\section*{Question}

A silicon film grows by chemical vapour deposition from a precursor that carries one silicon atom per molecule. Transport through the gas and reaction at the surface act in series.

\begin{enumerate}
\item[(a)] Find the surface concentration of the precursor and the growth rate $G$.
\item[(b)] Find the two limiting forms of $G$ and the rate at which they meet.
\item[(c)] Find the apparent activation energy for a temperature-independent transfer coefficient and bulk concentration. Evaluate it at the crossover.
\item[(d)] Show how the slope of the Arrhenius plot changes with temperature, and what slope two growth rates at different temperatures give.
\item[(e)] Repeat (c) for a fixed partial pressure instead of a fixed bulk concentration.
\item[(f)] Evaluate the results for a model of polysilicon deposition at 893 K and a total pressure of 0.3 Torr.
\end{enumerate}

\section*{Premises and conventions}

\begin{enumerate}
\item The surface is planar and the deposition is in steady state. Concentrations are numbers of molecules per volume: $C_g>0$ in the bulk gas and $C_s$ in the gas directly at the surface.
\item Fluxes are numbers of molecules per area and time. They are counted relative to the growing surface and are positive towards it. The gas supplies the flux
\begin{equation}
F_1=h_g\,(C_g-C_s),
\label{eq:F1}
\end{equation}
where the transfer coefficient $h_g>0$ has the dimension of a velocity and does not depend on $C_s$.
\item The surface consumes the precursor by an irreversible first-order reaction,
\begin{equation}
F_2=k_s\,C_s ,
\label{eq:F2}
\end{equation}
where the rate coefficient $k_s>0$ is also a velocity.
\item Each consumed molecule adds one silicon atom to the film, and the film gains or loses atoms in no other way. The film contains $N$ atoms per volume, and $N$ is constant.
\item The rate coefficient obeys
\begin{equation}
k_s=A\,e^{-E_a\beta},\qquad \beta=\frac{1}{k_BT},
\label{eq:arr}
\end{equation}
with $A>0$ and $E_a>0$ independent of temperature. The coefficient $h_g$ is independent of temperature as well. Energies are stated per molecule.
\item The apparent activation energy is defined by the local slope of the Arrhenius plot,
\begin{equation}
E_{\mathrm{app}}=-\frac{d\ln G}{d\beta}.
\label{eq:def}
\end{equation}
Inside the logarithm $G$ is understood as divided by a fixed reference rate, which drops out on differentiation.
\end{enumerate}

\section*{Solution}

\subsection*{(a) Surface concentration and growth rate}

In steady state no precursor accumulates at the surface, so the supplied flux equals the consumed flux, $F_1=F_2=F$. With \eqref{eq:F1} and \eqref{eq:F2} this reads
\begin{equation}
h_g\,(C_g-C_s)=k_s\,C_s .
\label{eq:match}
\end{equation}
Collecting the terms in $C_s$ gives $h_gC_g=(h_g+k_s)C_s$. The factor $h_g+k_s$ is positive, so division by it is allowed and the solution is unique:
\begin{equation}
C_s=\frac{h_g}{h_g+k_s}\,C_g .
\label{eq:Cs}
\end{equation}
Since $h_g$ and $k_s$ are positive, $0<C_s<C_g$. Inserting \eqref{eq:Cs} into \eqref{eq:F2} gives the flux
\begin{equation}
F=\frac{k_s h_g}{k_s+h_g}\,C_g .
\label{eq:F}
\end{equation}

To convert the flux into a growth rate, consider a surface area $S$ during a time $dt$. The film receives $F\,S\,dt$ atoms by premise 4. Its thickness grows by $G\,dt$, and the added volume $S\,G\,dt$ holds $N\,S\,G\,dt$ atoms. Equating the two numbers gives $G=F/N$, hence
\begin{equation}
G=\frac{C_g}{N}\,\frac{k_s h_g}{k_s+h_g}.
\label{eq:G}
\end{equation}

\subsection*{(b) Limiting forms}

The reciprocal of \eqref{eq:G} is
\begin{equation}
\frac{1}{G}=\frac{N}{C_g}\left(\frac{1}{h_g}+\frac{1}{k_s}\right).
\label{eq:series}
\end{equation}
The two steps therefore add like resistances in series, with $1/h_g$ for transport and $1/k_s$ for reaction. If one coefficient grows without bound while the other stays fixed, its resistance vanishes:
\begin{equation}
G\to G_k=\frac{C_g k_s}{N}\quad(h_g\to\infty),
\qquad
G\to G_h=\frac{C_g h_g}{N}\quad(k_s\to\infty).
\label{eq:limits}
\end{equation}
The first form is the reaction limit and the second is the transport limit. Equation \eqref{eq:series} is the same as $1/G=1/G_k+1/G_h$, so $G$ lies below both limiting rates.

The limiting rates are equal when $k_s=h_g$. This condition defines the crossover. There the two resistances are equal, and
\begin{equation}
G=\frac{C_g h_g}{2N}=\frac{G_k}{2}=\frac{G_h}{2}.
\label{eq:half}
\end{equation}

The sensitivity of the rate to the transfer coefficient follows from the logarithm of \eqref{eq:G}. At fixed $C_g$, $N$ and $k_s$,
\begin{equation}
\frac{\partial\ln G}{\partial\ln h_g}
=1-\frac{h_g}{k_s+h_g}
=\frac{k_s}{k_s+h_g}.
\label{eq:sens}
\end{equation}
A small relative change of $h_g$ is thus passed on to the growth rate with the weight $k_s/(k_s+h_g)$, which tends to 0 in the reaction limit and to 1 in the transport limit.

\subsection*{(c) Apparent activation energy at fixed bulk concentration}

Let $C_g$ be independent of temperature. The logarithm of \eqref{eq:G} is
\begin{equation}
\ln G=\ln\frac{C_g h_g}{N}+\ln k_s-\ln(k_s+h_g).
\label{eq:log}
\end{equation}
The first term is constant. In the other two, the temperature enters through $k_s$, whose derivative follows from \eqref{eq:arr}:
\begin{equation}
\frac{dk_s}{d\beta}=-E_a k_s .
\label{eq:dk}
\end{equation}
The chain rule then gives
\begin{equation}
\frac{d\ln G}{d\beta}
=\left(\frac{1}{k_s}-\frac{1}{k_s+h_g}\right)\frac{dk_s}{d\beta}
=\frac{h_g}{k_s(k_s+h_g)}\,(-E_a k_s).
\label{eq:chain}
\end{equation}
The factor $k_s$ cancels, and definition \eqref{eq:def} yields
\begin{equation}
\boxed{\,E_{\mathrm{app}}=E_a\,\frac{h_g}{h_g+k_s}\,}
\label{eq:Eapp}
\end{equation}

Comparison with \eqref{eq:Cs} and \eqref{eq:limits} shows that the reduction factor has two further meanings:
\begin{equation}
\frac{E_{\mathrm{app}}}{E_a}=\frac{C_s}{C_g}=\frac{G}{G_k}.
\label{eq:meaning}
\end{equation}
The apparent activation energy is lowered in the same proportion as the precursor is depleted at the surface. For $k_s/h_g\to0$ it tends to $E_a$, and for $k_s/h_g\to\infty$ it tends to 0. At the crossover, $k_s=h_g$ gives
\begin{equation}
E_{\mathrm{app}}=\frac{E_a}{2}.
\label{eq:Ehalf}
\end{equation}

If $E_a$ is known, a measured $E_{\mathrm{app}}$ determines the ratio of the coefficients. Solving \eqref{eq:Eapp} for it gives
\begin{equation}
\frac{k_s}{h_g}=\frac{E_a}{E_{\mathrm{app}}}-1 .
\label{eq:ratio}
\end{equation}

\subsection*{(d) Shape of the Arrhenius plot}

Differentiating \eqref{eq:Eapp} with the help of \eqref{eq:dk} gives
\begin{equation}
\frac{dE_{\mathrm{app}}}{d\beta}
=-\frac{E_a h_g}{(h_g+k_s)^2}\,\frac{dk_s}{d\beta}
=E_a^2\,\frac{h_g k_s}{(h_g+k_s)^2}>0 .
\label{eq:curv}
\end{equation}
The apparent activation energy therefore rises with $\beta$, which means that it falls as the temperature rises. Because $d^2\ln G/d\beta^2=-dE_{\mathrm{app}}/d\beta$ is negative, the plot of $\ln G$ against $\beta$ is concave.

The place of strongest bending follows by writing $r=k_s/h_g$ and using the identity
\begin{equation}
\frac{r}{(1+r)^2}=\frac14-\frac{(1-r)^2}{4(1+r)^2}\le\frac14 .
\label{eq:max}
\end{equation}
Equality requires $r=1$. The second derivative of $\ln G$ thus has its largest magnitude, $E_a^2/4$, at the crossover.

Now let the growth rates $G_1$ and $G_2$ be known at two temperatures $T_1>T_2$, so that $\beta_1<\beta_2$, and let $k_1$ and $k_2$ be the corresponding values of $k_s$. The straight line through the two points of the Arrhenius plot gives the activation energy
\begin{equation}
\bar E=\frac{\ln(G_1/G_2)}{\beta_2-\beta_1}
=\frac{1}{\beta_2-\beta_1}\int_{\beta_1}^{\beta_2}E_{\mathrm{app}}\,d\beta ,
\label{eq:mean}
\end{equation}
where the second form follows by integrating \eqref{eq:def}. The two-point value is the mean of $E_{\mathrm{app}}$ over the interval in $\beta$. Since $E_{\mathrm{app}}$ increases with $\beta$, this mean lies between the local values at $T_1$ and $T_2$. Equation \eqref{eq:log} supplies it in closed form. The term $\ln(k_1/k_2)$ equals $E_a(\beta_2-\beta_1)$, and therefore
\begin{equation}
\bar E=E_a-\frac{1}{\beta_2-\beta_1}\,
\ln\frac{h_g+k_1}{h_g+k_2}.
\label{eq:two}
\end{equation}
Because $k_1>k_2$, the logarithm is positive and $\bar E<E_a$.

\subsection*{(e) Apparent activation energy at fixed partial pressure}

Let the gas be ideal and at the temperature $T$ of the surface. Let the total pressure $p$ and the mole fraction $x$ of the precursor in the bulk gas be fixed. The ideal-gas law gives
\begin{equation}
C_g=\frac{xp}{k_BT}=xp\,\beta .
\label{eq:ideal}
\end{equation}
The bulk concentration now depends on temperature and contributes
\begin{equation}
\frac{d\ln C_g}{d\beta}=\frac1\beta=k_BT
\label{eq:dC}
\end{equation}
to the derivative of $\ln G$. The remaining terms are those of part (c), since $h_g$ is still independent of temperature. With the minus sign of \eqref{eq:def} the result is
\begin{equation}
E_{\mathrm{app}}^{(p)}=E_a\,\frac{h_g}{h_g+k_s}-k_BT .
\label{eq:Ep}
\end{equation}
The added term expresses the thinning of the gas on heating at constant pressure. At the crossover temperature $T_\times$ the value is $E_a/2-k_BT_\times$. The value $E_a/2$ belongs to a comparison at fixed $C_g$, for which the partial pressure has to be raised in proportion to $T$.

\subsection*{(f) Numerical illustration}

The temperature $T_0=$ 893 K and the total pressure $p=$ 0.3 Torr are given. All other inputs are assumed parameters of a model reactor and a model film:

\begin{itemize}
\item precursor mole fraction in the bulk gas, $x=$ 0.25;
\item atomic density of the film, $N=$ 50 nm$^{-3}$;
\item activation energy of the surface reaction, $E_a=$ 1.7 eV;
\item surface rate coefficient at $T_0$, $k_0=$ 1 cm/s;
\item transfer coefficient, $h_g=$ 1000 cm/s.
\end{itemize}

\paragraph{Growth rate.} Equation \eqref{eq:ideal} gives a bulk concentration of 811 molecules per cubic micrometre. By \eqref{eq:Cs} the surface concentration is the fraction 0.9990 of this value. Equation \eqref{eq:G} then gives
\begin{equation}
G=\frac{C_g}{N}\,\frac{k_0h_g}{k_0+h_g},
\label{eq:Gnum}
\end{equation}
which evaluates to 0.162 nm/s, or 9.72 nm in one minute. The sensitivity \eqref{eq:sens} to the transfer coefficient is 0.0999 \%. The model reactor thus works on the reaction-limited side, with $k_0$ less than one hundredth of $h_g$.

\paragraph{Apparent activation energy.} At fixed bulk concentration, \eqref{eq:Eapp} gives 1.698 eV. At fixed partial pressure, $k_BT_0=$ 0.0770 eV has to be subtracted, and \eqref{eq:Ep} gives 1.621 eV. At $T_0$ the thinning of the gas lowers the slope by more than the transport resistance does.

\paragraph{Crossover.} The rate coefficient at another temperature follows from \eqref{eq:arr} by dividing out the prefactor:
\begin{equation}
k_s(T)=k_0\exp\left[-\frac{E_a}{k_B}\left(\frac1T-\frac1{T_0}\right)\right].
\label{eq:kT}
\end{equation}
Setting $k_s(T_\times)=h_g$ and taking the logarithm gives
\begin{equation}
\frac{1}{T_\times}=\frac{1}{T_0}-\frac{k_B}{E_a}\ln\frac{h_g}{k_0}.
\label{eq:Tx}
\end{equation}
With the same assumed $E_a$ and $h_g$, the crossover of the model lies at $T_\times=$ 1299 K, above the deposition temperature. There the apparent activation energy is $E_a/2=$ 0.850 eV at fixed bulk concentration and 0.738 eV at fixed partial pressure.

As the temperature rises, towards the left of the Arrhenius plot, the growth rate $G$ leaves the straight line of the reaction limit $G_k$ and levels off towards the transport limit $G_h$; at $T_\times$ it is half of either limit. The curves follow from \eqref{eq:G}, \eqref{eq:limits} and \eqref{eq:kT} with $C_g$ held at its value for $T_0$, 811 molecules per cubic micrometre, and with $N=$ 50 nm$^{-3}$, $E_a=$ 1.7 eV, $k_0=$ 1 cm/s and $h_g=$ 1000 cm/s.

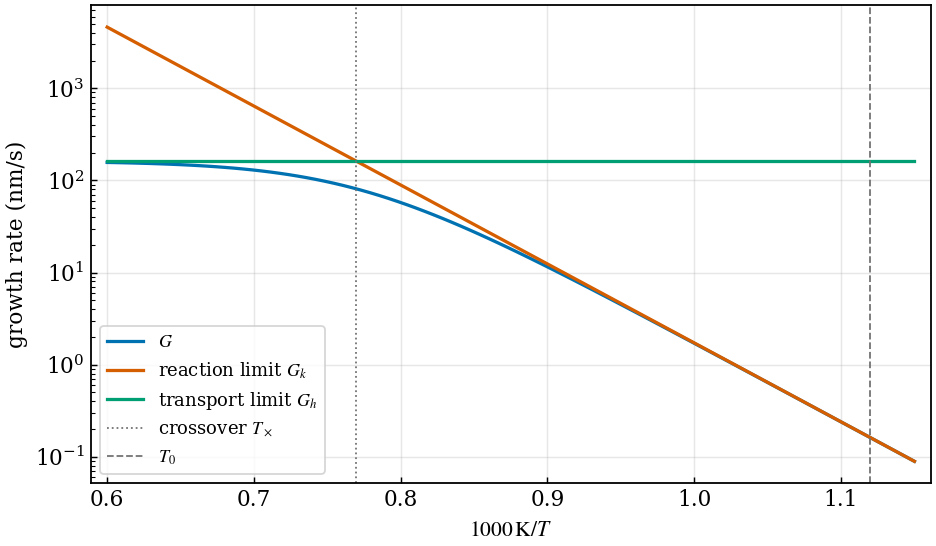

